# Power-law dilution during exhaust-fan coast-down

## Statement

An exhaust fan draws air through a set of gas cabinets and a scrubber. At time $t=0$ its drive loses power, and at the same instant a leak in one cabinet is shut off. Under premises 1 to 5 below, the flow extracted from that cabinet falls as

$$Q(t)=\frac{Q_0}{1+t/T},\qquad T=\frac{I\omega_0^2}{P_0},\tag{1}$$

and the mole fraction $C$ of the leaked gas in the cabinet falls as

$$\frac{C(t)}{C_0}=\left(1+\frac{t}{T}\right)^{-n},\qquad n=\frac{Q_0T}{V}.\tag{2}$$

Here $V$ is the free volume of the cabinet, $I$ the moment of inertia of the rotor, $\omega$ its angular speed, and $P_0$ the shaft power that the impeller passes to the air at full speed. A subscript 0 marks the value at the instant of the failure. The symbol $T$ denotes a time, the coast-down time, in which speed and flow drop to one half. With the air-change time $\tau=V/Q_0$, the exponent is $n=T/\tau$.

A running fan would give the exponential decay $e^{-t/\tau}$ and would dilute the gas by a factor $R>1$ in the time $\tau\ln R$. The coasting fan needs the longer time

$$t_R=T\left(R^{1/n}-1\right).\tag{3}$$

Two further results follow when one premise at a time is changed. If the leak is not shut off, and the cabinet was in a steady state before the failure, the mole fraction rises as

$$\frac{C(t)}{C_0}=\frac{n\,(1+t/T)+(1+t/T)^{-n}}{n+1}\tag{4}$$

for as long as the extracted flow is at least as large as the leak flow. If the leak is shut off but the rotor also feels a constant friction torque, equal to $f$ times the initial air torque, the rotor stops in a finite time and leaves the residue

$$\frac{C_{\mathrm{res}}}{C_0}=\left(\frac{f}{1+f}\right)^{n/2}.\tag{5}$$

## Premises

1. **Fan.** The air is incompressible, with constant density $\rho$. The fan has a fixed shape and impeller diameter $D$. Its pressure rise $\Delta p$ and the torque $M$ of the air on the impeller are determined by $\rho$, $D$, $\omega$ and the total flow $Q_F$; viscosity is not among the variables. The torque $M$ is counted positive when it brakes the rotor.

2. **Network.** Air passes from the room through $N$ parallel branches, one for each cabinet, to a manifold, and from there through a common section containing the scrubber, the fan and the stack. The pressure drop of each branch, and of the common section, is a constant positive coefficient times the square of the flow it delivers, so dampers keep their positions. Room and outlet are at the same pressure, and the fan is the sole source of pressure difference. The flow is quasi-steady: at each instant the pressure rise of the fan equals the pressure drop of the network. The two characteristics cross at a single positive flow, and there $M>0$.

3. **Rotor.** The impeller and all parts that turn with it have a constant moment of inertia $I$, referred to the fan shaft so that their kinetic energy is $\tfrac12 I\omega^2$. For $t>0$ the drive exerts no torque, and the air torque is the sole torque on the rotor.

4. **Cabinet.** The volume $V$ is fixed and well mixed, so the extracted air has the same mole fraction $C$ as the whole cabinet. The total molar density $c_m$ is constant, and all volume flows refer to it. The entering room air contains none of the leaked gas, and the gas neither reacts nor is adsorbed or released by the walls.

5. **Leak.** No gas is added for $t>0$, and $C(0)=C_0>0$.

## Proof

### Step 1. The network has one quadratic resistance and divides the flow in fixed shares

All branches lie between the room and the manifold, so they have the same pressure drop $\Delta p_b$. By premise 2, branch $i$ obeys $\Delta p_b=K_iQ_i^2$ with constant $K_i$, and it carries $Q_i=(\Delta p_b/K_i)^{1/2}$. Because the air is incompressible, the branch flows add up to the fan flow:

$$Q_F=\Delta p_b^{1/2}\sum_{j=1}^{N}K_j^{-1/2}.$$

Dividing $Q_i$ by this sum removes $\Delta p_b$ and gives the share of branch $i$,

$$\beta_i=\frac{Q_i}{Q_F}=\frac{K_i^{-1/2}}{\sum_jK_j^{-1/2}}.\tag{6}$$

The shares are constants. The common section, with coefficient $K_s$, adds the drop $K_sQ_F^2$ to $\Delta p_b$. The whole network therefore requires

$$\Delta p=KQ_F^2,\qquad K=K_s+\Big(\sum_jK_j^{-1/2}\Big)^{-2}.\tag{7}$$

From here on, $Q$ and $\beta$ without an index refer to the cabinet with the leak, so that $Q=\beta Q_F$.

### Step 2. Flow is proportional to speed, and torque to speed squared

By premise 1, $\Delta p$ is a function of four quantities, $\rho$, $D$, $\omega$ and $Q_F$, which involve the three dimensions mass, length and time. These four form one independent dimensionless group, the flow coefficient

$$\varphi=\frac{Q_F}{\omega D^3}.$$

The product $\rho\omega^2D^2$ has the dimension of a pressure, and $\rho\omega^2D^5$ that of a torque. By the Buckingham $\Pi$ theorem,

$$\Delta p=\rho\omega^2D^2\,\psi(\varphi),\qquad M=\rho\omega^2D^5\,\mu(\varphi),\tag{8}$$

where the dimensionless functions $\psi$ and $\mu$ are fixed by the shape of the fan. Their form is not needed.

In quasi-steady flow the pressures in (7) and (8) are equal. With $Q_F=\varphi\,\omega D^3$ this condition reads $\rho\omega^2D^2\psi(\varphi)=K\varphi^2\omega^2D^6$. For $\omega>0$ the factor $\omega^2$ cancels, leaving

$$\rho\,\psi(\varphi)=KD^4\varphi^2.$$

This equation does not contain the speed, and by premise 2 it has a single positive root. The flow coefficient therefore keeps its initial value while the fan slows down, and so do $\psi(\varphi)$ and $\mu(\varphi)$. Together with the constant share (6), this gives

$$\frac{Q}{Q_0}=\frac{\omega}{\omega_0},\qquad \frac{\Delta p}{\Delta p_0}=\frac{M}{M_0}=\left(\frac{\omega}{\omega_0}\right)^2.\tag{9}$$

Shaft power is torque times angular speed, so the initial torque is $M_0=P_0/\omega_0$.

### Step 3. The speed falls hyperbolically

By premise 3 and equation (9), the balance of angular momentum is

$$I\frac{d\omega}{dt}=-M=-\frac{P_0}{\omega_0^3}\,\omega^2.$$

Introduce the reduced speed $x=\omega/\omega_0$ and divide by $I\omega_0$. The constants combine into the single time $T=I\omega_0^2/P_0$:

$$\frac{dx}{dt}=-\frac{x^2}{T},\qquad x(0)=1.\tag{10}$$

Since $d(1/x)/dt=-x^{-2}\,dx/dt$, equation (10) states that $1/x$ grows at the constant rate $1/T$. Integration from $t=0$ gives $1/x=1+t/T$, or

$$\omega(t)=\frac{\omega_0}{1+t/T}.\tag{11}$$

The speed stays positive at every finite time, as Step 2 required. Inserting (11) into (9) proves equation (1).

In terms of the initial kinetic energy $E_0=\tfrac12I\omega_0^2$, the coast-down time is $T=2E_0/P_0$. At $t=T$ the speed and the flow are one half of their initial values, and the pressure rise and the stored energy are one quarter.

### Step 4. The mole fraction depends on the volume swept through the cabinet

By premise 4 the cabinet holds the amount $c_mVC$ of the leaked gas, and the exhaust removes it at the rate $c_mQC$. Nothing enters with the room air, and by premise 5 nothing enters from the leak. After cancelling the constant $c_m$, the balance is

$$V\frac{dC}{dt}=-Q(t)\,C.\tag{12}$$

Dividing by $VC$ and integrating gives, for any history of the flow,

$$\frac{C(t)}{C_0}=\exp\left[-\frac{W(t)}{V}\right],\qquad W(t)=\int_0^tQ(t')\,dt'.\tag{13}$$

The quantity $W$ is the volume extracted since the failure, and $W/V$ is the number of air changes. Each air change lowers the mole fraction by the factor $e$. A constant flow makes $W$ proportional to time and gives $C=C_0e^{-t/\tau}$.

### Step 5. The swept volume grows logarithmically

With the flow (1), the substitution $u=1+t'/T$, $dt'=T\,du$ gives

$$W(t)=Q_0T\int_1^{1+t/T}\frac{du}{u}=Q_0T\ln\left(1+\frac{t}{T}\right).\tag{14}$$

Inserting (14) into (13),

$$\frac{C(t)}{C_0}=\exp\left[-\frac{Q_0T}{V}\ln\left(1+\frac{t}{T}\right)\right]=\left(1+\frac{t}{T}\right)^{-n},$$

which is equation (2). The power law arises because the mole fraction is exponential in the swept volume, while the swept volume is logarithmic in $1+t/T$. By (11) the result can also be written as

$$\frac{C}{C_0}=\left(\frac{\omega}{\omega_0}\right)^n.\tag{15}$$

Setting $C/C_0=1/R$ in (2) gives $1+t_R/T=R^{1/n}$, which proves equation (3). At that moment the flow is $Q_0R^{-1/n}$, and the pressure rise of the fan is $\Delta p_0R^{-2/n}$.

## Consequences

### Comparison with a running fan

Let $s=t/T$, so that $t/\tau=ns$, and let $C_{\mathrm{run}}=C_0e^{-t/\tau}$ be the mole fraction with the fan running. Then

$$\frac{C}{C_{\mathrm{run}}}=\exp\big[n\,(s-\ln(1+s))\big].$$

For $s>0$ one has $1-s<1/(1+s)<1$. Integrating these inequalities from zero gives $s-s^2/2<\ln(1+s)<s$, and therefore

$$1<\frac{C}{C_{\mathrm{run}}}<\exp\left(\frac{t^2}{2\tau T}\right)\qquad(t>0).\tag{16}$$

The exponential law thus underestimates the mole fraction at every time after the failure. The upper bound shows that the ratio tends to 1 when $t^2/(\tau T)$ tends to zero; in particular, the exponential law is recovered at fixed $t$ and $\tau$ as $T\to\infty$. At fixed $T$, on the other hand, $s-\ln(1+s)$ grows without bound with time, and so does the ratio.

### No constant half-life

Suppose the mole fraction halves between $t$ and $t+\Delta t$. By (2), $(T+t+\Delta t)/(T+t)=2^{1/n}$, so

$$\Delta t=(T+t)\left(2^{1/n}-1\right).\tag{17}$$

Each halving multiplies $T+t$ by $2^{1/n}$. Each halving interval is therefore longer than the one before it by that same factor.

### Dilution time and required inertia

Put $y=(\ln R)/n$. Since $T=n\tau=(\tau\ln R)/y$ and $R^{1/n}=e^y$, equation (3) becomes

$$\frac{t_R}{\tau\ln R}=\frac{e^y-1}{y}=\sum_{j=0}^{\infty}\frac{y^j}{(j+1)!}.\tag{18}$$

The series starts with 1 and has positive coefficients, so it increases from 1 to infinity as $y$ runs over the positive numbers. Hence $t_R>\tau\ln R$, as stated, and $t_R$ decreases as $n$ increases at fixed $\tau$.

For any prescribed dilution time longer than $\tau\ln R$, equation (18) has a single positive root $y$. The moment of inertia that meets this time, with $\omega_0$, $P_0$ and $\tau$ unchanged, is

$$I=\frac{P_0\,\tau\ln R}{\omega_0^2\,y}.\tag{19}$$

No finite inertia meets a prescribed time of $\tau\ln R$ or less.

### The exponent as a ratio of energies

Define the fan efficiency at the operating point by $\eta=\Delta p_0Q_{F0}/P_0$. With $Q_0=\beta Q_{F0}$ and $T=2E_0/P_0$, the flow cancels from the exponent:

$$n=\frac{2\eta\beta E_0}{\Delta p_0V}.\tag{20}$$

For $N$ identical cabinets, $\beta=1/N$. The exponent is then twice the ratio of the stored energy to $\Delta p_0NV/\eta$, which is the shaft work needed to change the air of all cabinets once at full speed. For unequal cabinets, $T$ is common to all, and the cabinet with the smallest $Q_0/V$ has the smallest exponent and, by (3), the longest dilution time.

## Proof for a leak that continues

Replace premise 5 by a leak that delivers pure gas at a constant volume flow $S$, with the cabinet in a steady state at $t=0$. The extracted flow is still given by (1). Room air supplies the difference $Q-S$, so the treatment requires $Q\ge S$. The balance (12) gains a source term:

$$V\frac{dC}{dt}=S-Q(t)\,C.$$

The initial steady state means $S=Q_0C_0$. With $u=1+t/T$, the condition $Q\ge S$ becomes $u\le1/C_0$. In terms of $u$ and $c=C/C_0$ the balance reads

$$\frac{dc}{du}+\frac{n}{u}\,c=n,\qquad c(1)=1.$$

Multiplication by the integrating factor $u^n$ turns it into $d(u^nc)/du=nu^n$. Integration from 1 to $u$ gives

$$u^nc=1+\frac{n}{n+1}\left(u^{n+1}-1\right)=\frac{nu^{n+1}+1}{n+1},$$

and division by $u^n$ proves equation (4).

Differentiating (4) and using $nC_0/T=S/V$ gives

$$\frac{dC}{dt}=\frac{S}{(n+1)V}\left[1-u^{-(n+1)}\right].\tag{21}$$

The mole fraction therefore rises monotonically, starting with zero slope. Its rate of rise stays below $S/[(n+1)V]$. Since $u^{-n}<u$ for $u>1$, equation (4) also gives $C<C_0u=S/Q(t)$: the mole fraction lags behind the steady value that belongs to the momentary flow.

## Proof for a rotor with constant friction

Restore premise 5, and add to premise 3 a friction torque $fM_0$, with constant $f>0$, that acts as long as the rotor turns. The symbols $M_0$ and $P_0$ still refer to the air torque, so $T$ and $n$ keep their values. Steps 1, 2 and 4 did not use the torque balance and remain valid. With $s=t/T$, equation (10) is replaced by

$$\frac{dx}{ds}=-(x^2+f),\qquad x(0)=1.\tag{22}$$

Separating the variables and integrating from $x$ to 1,

$$s=\frac{1}{\sqrt f}\left[\arctan\frac{1}{\sqrt f}-\arctan\frac{x}{\sqrt f}\right].$$

Solving for $x$ gives the speed, and setting $x=0$ gives the stopping time:

$$x=\sqrt f\,\tan\left(\arctan\frac{1}{\sqrt f}-\sqrt f\,s\right),\qquad t_{\mathrm{stop}}=\frac{T}{\sqrt f}\arctan\frac{1}{\sqrt f}.\tag{23}$$

With $Q=Q_0x$, the balance (12) becomes $d\ln C/ds=-nx$. Dividing this by (22) eliminates the time:

$$\frac{d\ln C}{dx}=\frac{nx}{x^2+f}.$$

The right side is the derivative of $\tfrac n2\ln(x^2+f)$. Integration from $x=1$, where $C=C_0$, yields

$$\frac{C}{C_0}=\left(\frac{x^2+f}{1+f}\right)^{n/2},\tag{24}$$

which reduces to (15) as $f\to0$. At $x=0$ the flow ceases, and by (12) the mole fraction stays constant from then on. Setting $x=0$ in (24) proves equation (5).

A dilution by the factor $R$ is reached if the residue (5) does not exceed $1/R$, and it is missed otherwise. Solved for $f$, this condition is

$$f\le f_{\max}=\frac{1}{R^{2/n}-1}.\tag{25}$$

Finally, (22) gives $d(1/x)/ds=1+f/x^2>1$, so the speed with friction lies below $1/(1+s)$ at every $s>0$. The swept volume is then smaller than (14). By (13), the power law (2) is a lower bound on the mole fraction for every value of $f$.

## Numerical illustration: power failure on a scrubber fan

Consider a model exhaust system in which one large scrubber fan serves identical gas cabinets. All parameters in the following table are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Total flow $Q_{F0}$ | 12 m³/s |
| Pressure rise $\Delta p_0$ | 2500 Pa |
| Fan efficiency $\eta$ | 0.75 |
| Angular speed $\omega_0$ | 150 rad/s |
| Moment of inertia $I$ | 16 kg m² |
| Number of cabinets $N$ | 80 |
| Free volume of one cabinet $V$ | 0.75 m³ |
| Friction ratio $f$, where friction is included | 0.01 |

When the power fails, one cabinet contains a leaked process gas at a mole fraction of 0.5 %, and the supply valve closes at the same instant. The target is a dilution by the factor $R$ = 100, to 0.0050 %.

**Time scales.** The shaft power is $P_0=\Delta p_0Q_{F0}/\eta$ = 40 kW, and the rotor stores $E_0$ = 180 kJ. The coast-down time is $T=2E_0/P_0$ = 9 s. Each cabinet initially has the flow $Q_0$ = 0.150 m³/s and the air-change time $\tau$ = 5 s. The exponent is $n=T/\tau$ = 1.80.

**Decay.** The table compares the running fan with the coasting fan of equations (1) and (2). Its last column includes friction and follows from (23) and (24).

| $t$ (s) | $Q/Q_0$, coasting | $C/C_0$, running | $C/C_0$, coasting | $C/C_0$, coasting with friction |
|---|---|---|---|---|
| 10 | 0.474 | 0.135 | 0.261 | 0.262 |
| 30 | 0.231 | 0.00248 | 0.0714 | 0.0750 |
| 60 | 0.130 | 6.14 × 10⁻⁶ | 0.0256 | 0.0304 |
| 120 | 0.0698 | 3.78 × 10⁻¹¹ | 0.00829 | 0.0160 |

The running fan halves the mole fraction every 3.47 s. With the frictionless coasting fan, the first halving takes 4.23 s by (17), and each later halving takes 1.47 times as long as the one before.

**Time to the target.** The running fan would reach the target in $\tau\ln R$ = 23.0 s. At that time the cabinet on the coasting fan still holds 10.2 times the target mole fraction. By (3) it reaches the target after $t_R$ = 107 s, which is 4.66 times as long. The flow has then fallen to 7.74 % of its initial value, and the pressure rise of the fan to 15.0 Pa. To reach the target within 60 s without friction, (18) requires $y$ = 1.68, and (19) gives a moment of inertia of 24.3 kg m².

**Valve fails to close.** If the initial mole fraction is sustained by a steady leak, the leak flow is $S=Q_0C_0$ = 7.50 × 10⁻⁴ m³/s. With this leak continuing and no friction, (4) shows that the mole fraction reaches a chosen upper limit of 2 % after 46.8 s. The extracted flow is then 0.0242 m³/s, which exceeds $S$ as (4) requires.

**Friction included.** With the valve closed and the assumed friction ratio, the rotor stops after 132 s by (23). Equation (5) gives a residue of 0.0157 times the initial mole fraction, or 1.57 times the target. The assumed friction ratio exceeds the limit $f_{\max}$ = 0.00603 of equation (25), so this rotor comes to rest before the cabinet has been diluted to the target.

The running fan dilutes the gas along a straight line on the logarithmic scale of the figure, marked after each air change, while the two curves for the coasting fan bend away from it. Without friction the power law (2) reaches the target only after 107 s; with $f$ = 0.01 the mole fraction (24) levels off at 1.57 times the target when the rotor stops. All three cases show $C(t)$ with the valve closed, $C_0$ = 0.5 % and $\tau$ = 5 s, and both coasting curves have $T$ = 9 s.

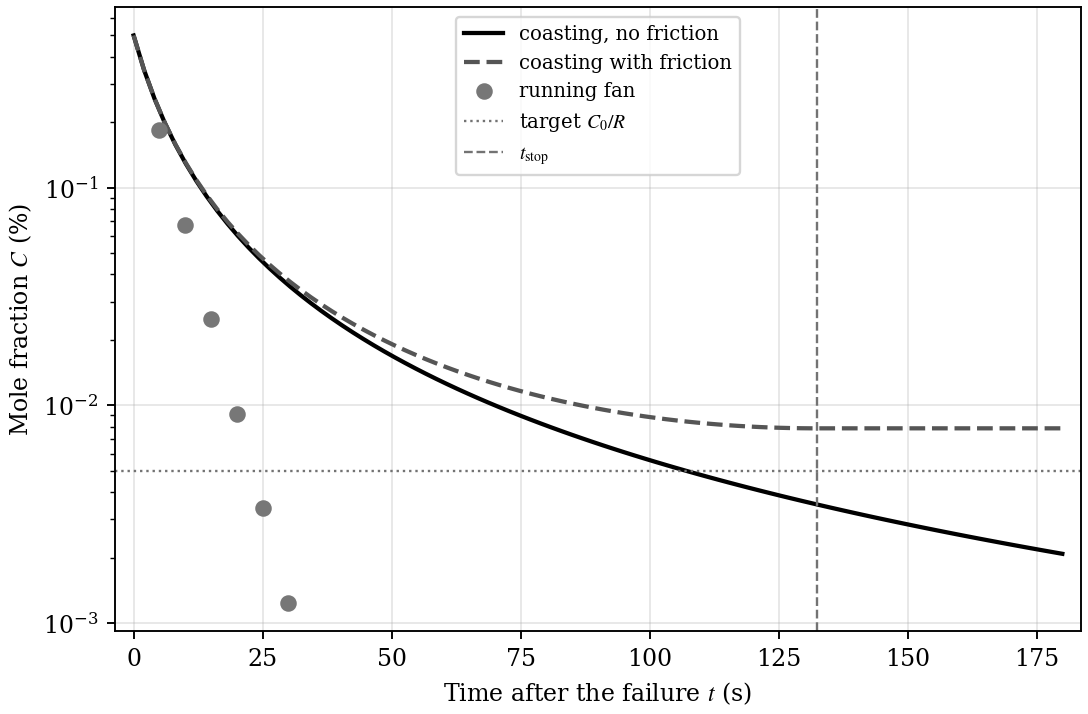

